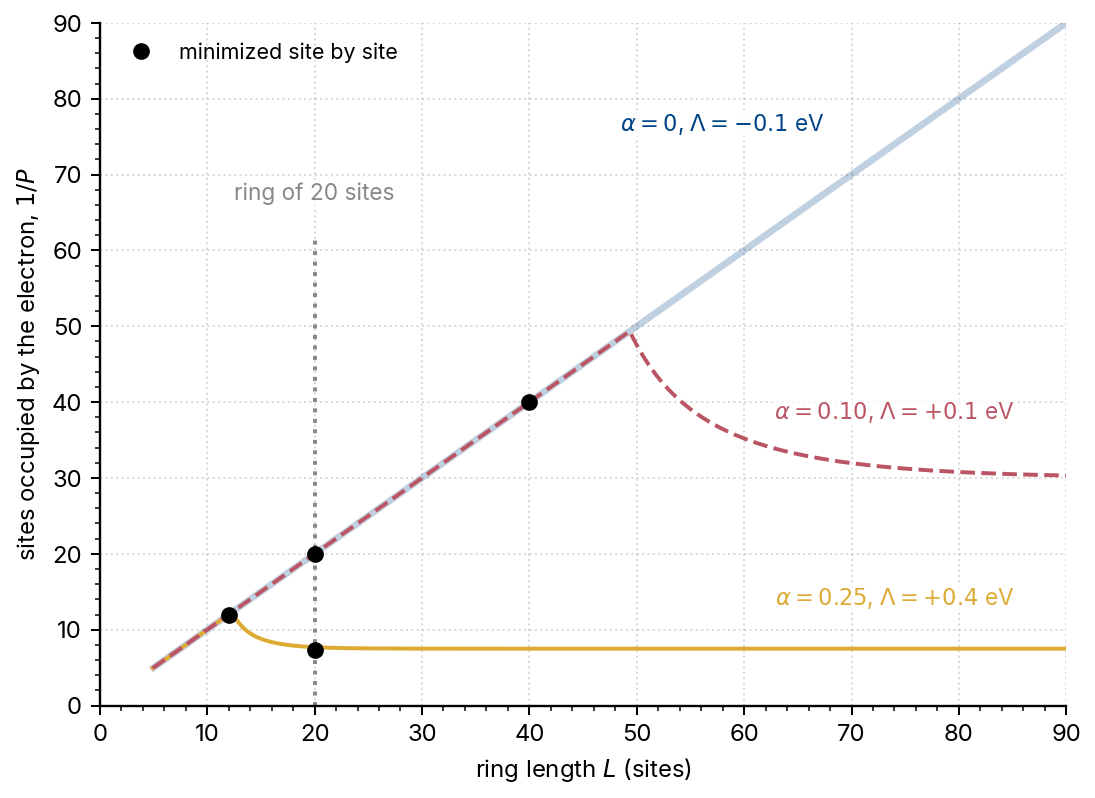

One excess electron on a model ring, hopping $t=0.5$ eV, classical lattice. $\Lambda$ is the net energy reward for concentrating the charge: lattice relaxation plus whatever self-interaction the hybrid functional leaves at exchange fraction $\alpha$. With $P=\sum_i\psi_i^4$, $1/P$ counts occupied sites. Curves are the continuum solution, dots the full minimization on discrete sites.

**Blue line.** $\Lambda<0$, so spreading lowers both the kinetic and the interaction energy. The electron fills any ring I give it.

**Dotted vertical, 20 sites.** Dashed red sits on blue here, although its $\Lambda$ is positive. One dot serves both. From this ring alone I couldn't tell a functional that has no polaron from one whose polaron is suppressed by the cell.

**Dashed red, further right.** Now the odd part. Read the size it settles to at the right edge, then go back to the dot at $L=40$. That ring has more sites than the settled polaron occupies, yet the electron is still uniform. Why doesn't it localize?

Idea: red leaves the diagonal without a jump, so here localization starts as a faint ripple on the uniform state. The gentlest ripple a ring allows is one full wave. Try $\psi\propto1+a\cos(2\pi x/L)$ with small $a$:

$$\Delta E\simeq a^2\left(\frac{2\pi^2t}{L^2}-\frac{2\Lambda}{L}\right)$$

For red, in eV:

- $L=40$: cost $0.0062\,a^2$, gain $0.0050\,a^2$. Stays flat.
- $L=60$: cost $0.0027\,a^2$, gain $0.0033\,a^2$. Ripple grows.

So the corner must lie between, at $L_c=\pi^2t/\Lambda$. Put in red's $\Lambda$ and compare with the kink: it fits.

**Past the corner.** The curve goes *down*: a longer ring, a smaller electron. At the kink the ripple has only just started, so $1/P$ still equals $L$. With more length, the far side of the ring drains and the hump gathers itself, until the ring no longer matters. The isolated weak-coupling polaron, a sech profile, has $1/P=6t/\Lambda$. That is the plateau.

Both lengths scale as $t/\Lambda$, so their ratio shouldn't depend on the coupling:

$$\frac{L_c}{1/P}=\frac{\pi^2}{6}\approx1.64$$

**Yellow as the test.** Four times the $\Lambda$, so corner and plateau should both shrink fourfold. They do, and kink height over plateau height again comes out near 1.6. A ring needs about two thirds more sites than the polaron "occupies" before one forms at all.

This one matters in practice. $\alpha=0.25$ is the fraction at which the spurious self-interaction cancels in this model, so yellow is the reference polaron. Its corner is at $\pi^2\times0.5/0.4=12.3$ sites, and the dot at $L=12$ falls just short: right functional, no polaron. If I had only that cell and raised $\alpha$ until the charge localized, I'd be paying for the polaron with spurious self-attraction. Lengthen the ring first.